\section*{Pinch-off of a released silicon beam: which way, and how far?}

\textbf{Lecturer.} A suspended Si beam has had its corners rounded in hydrogen at 1000\,$^\circ$C and is now a cylinder of radius $R=$ 50\,nm. We keep it hot. Here are four changes, each made alone:
\begin{itemize}
\item[(a)] the radius is 40\,nm;
\item[(b)] the temperature is 1050\,$^\circ$C;
\item[(c)] the initial ripple amplitude is 0.02\,nm instead of 0.2\,nm;
\item[(d)] a ripple of fixed pitch 350\,nm is imprinted, and the radius goes from 50 to 60\,nm.
\end{itemize}
For each, predict the sign and size of the effect before you calculate.

\textbf{Student.} Why should a smooth cylinder ripple at all? Surface tension flattens bumps.

\textbf{Lecturer.} It lowers area, and a cylinder has two curvatures. Take a long beam with isotropic surface energy $\gamma$, no net deposition or removal of silicon, and transport by surface diffusion alone. Count curvature $K$ positive where the solid is convex. Relative to a flat surface, the chemical potential is $\mu=\gamma\Omega K$, with $\Omega$ the atomic volume. With $\nu$ mobile atoms per area and diffusivity $D$, the flux is $-(D\nu/k_BT)\nabla_s\mu$, so the outward normal velocity is
\begin{equation}
v_n=B\,\nabla_s^2K,\qquad B=\frac{D\nu\gamma\Omega^2}{k_BT}.
\end{equation}
Now put $r=R+a(t)\cos qz$, with $a\ll R$ and $qa\ll1$. To first order in $a$,
\begin{equation}
K=\frac1R+a\left(q^2-\frac1{R^2}\right)\cos qz .
\end{equation}

\textbf{Student.} So the two terms fight.

\textbf{Lecturer.} Yes. At a neck, the smaller radius raises $K$ by $a/R^2$ and drives atoms out. The concave profile along the axis lowers $K$ by $aq^2$ and draws atoms in. To first order $v_n=\partial r/\partial t$ and $\nabla_s^2K=\partial^2K/\partial z^2$, hence $\dot a=\sigma a$ with
\begin{equation}
\sigma=Bq^2\left(\frac1{R^2}-q^2\right)=\frac{B}{R^4}\,x^2(1-x^2),\qquad x=qR .
\end{equation}
Growth needs $x<1$, that is, a wavelength $\lambda=2\pi/q$ above $2\pi R$. The maximum of $x^2(1-x^2)$ is $1/4$, at $x^2=1/2$, which gives
\begin{equation}
\lambda_m=2\sqrt2\,\pi R,\qquad \tau=\frac1{\sigma_{\max}}=\frac{4R^4}{B}.
\end{equation}
For our beam the threshold is 314\,nm and $\lambda_m=$ 444\,nm. For the times I assume $B=$ 100000\,nm$^4$/s at 1000\,$^\circ$C. Then $\tau=$ 250\,s, a result of this model beam.

\subsection*{(a) A thinner beam}

\textbf{Student.} The radius drops by 20\,\%. I expect the wavelength and the time to drop by the same fraction.

\textbf{Lecturer.} You are right about the wavelength, because $R$ is the one length in the condition $x^2=1/2$. For the time, count the powers. The curvature difference that drives the flux scales as $a/R^2$. Its second derivative along the beam brings $1/\lambda_m^2$, another $1/R^2$.

\textbf{Student.} Then the time falls as the fourth power, by a factor $(4/5)^4$.

\textbf{Lecturer.} Now calculate: $\lambda_m=$ 355\,nm and $\tau=$ 102\,s. The time is 0.410 of its former value, while the wavelength is 0.800 of its own.

\subsection*{(b) A hotter beam}

\textbf{Student.} Hotter atoms travel farther, so the ripples must get longer.

\textbf{Lecturer.} Where does temperature enter $\sigma$?

\textbf{Student.} Through $B$, which multiplies the rate at every $q$. So the maximum stays where it is, and $\lambda_m$ does not change. The time gets shorter if $B$ rises. But by how much?

\textbf{Lecturer.} Let $D\propto e^{-E/k_BT}$ with an assumed $E=$ 2.5\,eV, and hold $\nu$, $\gamma$ and $\Omega$ fixed. Then
\begin{equation}
\frac{d\ln B}{d\ln T}=\frac{E}{k_BT}-1 .
\end{equation}
At the starting temperature this is 21.8. Multiplying it by $\Delta T/T$ estimates the change in $\ln B$ as 0.856, so $B$ should rise by a factor of about 2.35. The full ratio, with $T_0$ and $T_1$ the old and new absolute temperatures, is
\begin{equation}
\frac{B(T_1)}{B(T_0)}=\frac{T_0}{T_1}\exp\left[\frac{E}{k_B}\left(\frac1{T_0}-\frac1{T_1}\right)\right]=2.28.
\end{equation}
The growth time falls from 250 to 110\,s, and $\lambda_m$ stays at 444\,nm.

\textbf{Student.} Your estimate came out too high.

\textbf{Lecturer.} It extended the initial slope of $\ln B$ against $T$. That slope, $E/k_BT^2-1/T$, decreases with $T$ as long as $E/k_BT>1/2$, which holds here. The straight line therefore overshoots.

\subsection*{(c) A smoother start}

\textbf{Student.} This one is easy. Ten times smoother means ten times longer to reach the same ripple.

\textbf{Lecturer.} Let the same ripple mean an amplitude $a_f=$ 2\,nm at wavelength $\lambda_m$, starting from $a_i$. What kind of growth is $\dot a=a/\tau$?

\textbf{Student.} Exponential. Each factor of ten costs the same time. Before, there was one such factor to climb, and now there are two. So the time doubles.

\textbf{Lecturer.} The integral says the same:
\begin{equation}
t=\tau\int_{a_i}^{a_f}\frac{da}{a}=\tau\ln\frac{a_f}{a_i}.
\end{equation}
The time rises from 576 to 1150\,s. Neither $\lambda_m$ nor $\tau$ has changed.

\subsection*{(d) A thicker beam with an imprinted ripple}

\textbf{Student.} By the fourth-power law, the thicker beam grows its ripple more slowly.

\textbf{Lecturer.} That law lets the wavelength grow with $R$. Here the pitch is fixed. Look at the neck again.

\textbf{Student.} The axial term $q^2$ stays the same. The term $1/R^2$, which drives atoms out, gets weaker. They balance at $R=\lambda/2\pi$, which is 55.7\,nm. That lies between the two radii, so the sign flips and the ripple heals!

\textbf{Lecturer.} Check it with $q=2\pi/\lambda$ at the fixed pitch. At 50\,nm, $\sigma$ is positive and the amplitude grows by a factor $e$ in 399\,s. At 60\,nm, $\sigma$ is negative and the amplitude shrinks by a factor $e$ in 697\,s.

\textbf{Student.} Then the thicker beam is safe from pinch-off.

\textbf{Lecturer.} Safe from this ripple. To first order each wavelength evolves independently, and those above 377\,nm still grow. The fastest is now 533\,nm, with a growth time of 518\,s. Any small initial axisymmetric ripple at that wavelength is amplified while the imprint fades.

Thickening the beam at fixed pitch turns growth into healing, as the plot of $\sigma$ against $\lambda$ shows for $R=$ 50 and 60\,nm, with $B$ held at 100000\,nm$^4$/s. At the imprinted pitch of 350\,nm, the curve for the thinner beam lies above zero and the one for the thicker beam below. The thicker beam's curve becomes positive only at longer wavelengths, where its maximum is lower than that of the thinner beam.

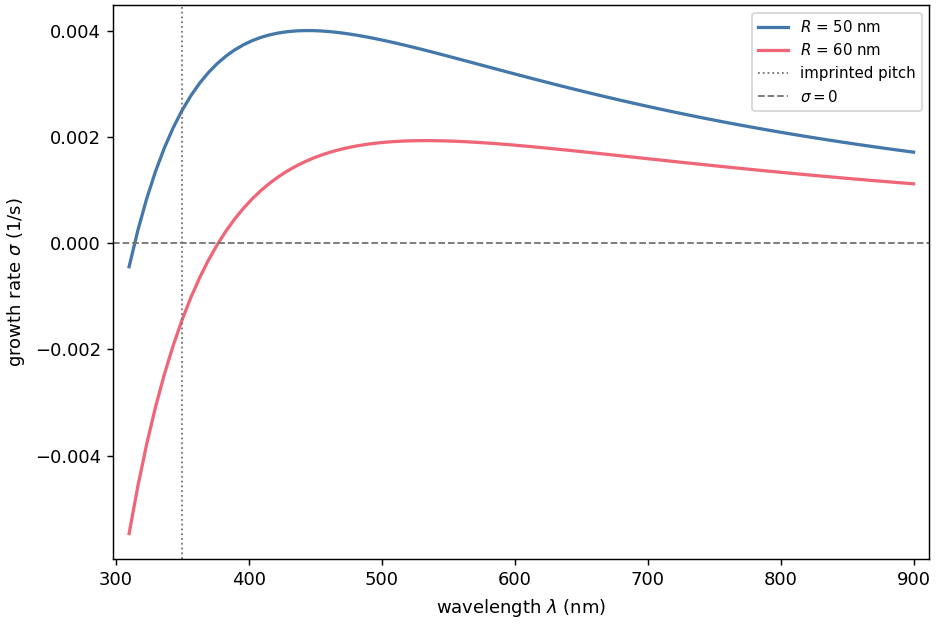

\textbf{Student.} So before I use a scaling law, I ask what is held fixed. With the wavelength free to follow $R$, thickening slows the growth. With the wavelength fixed, it can reverse it.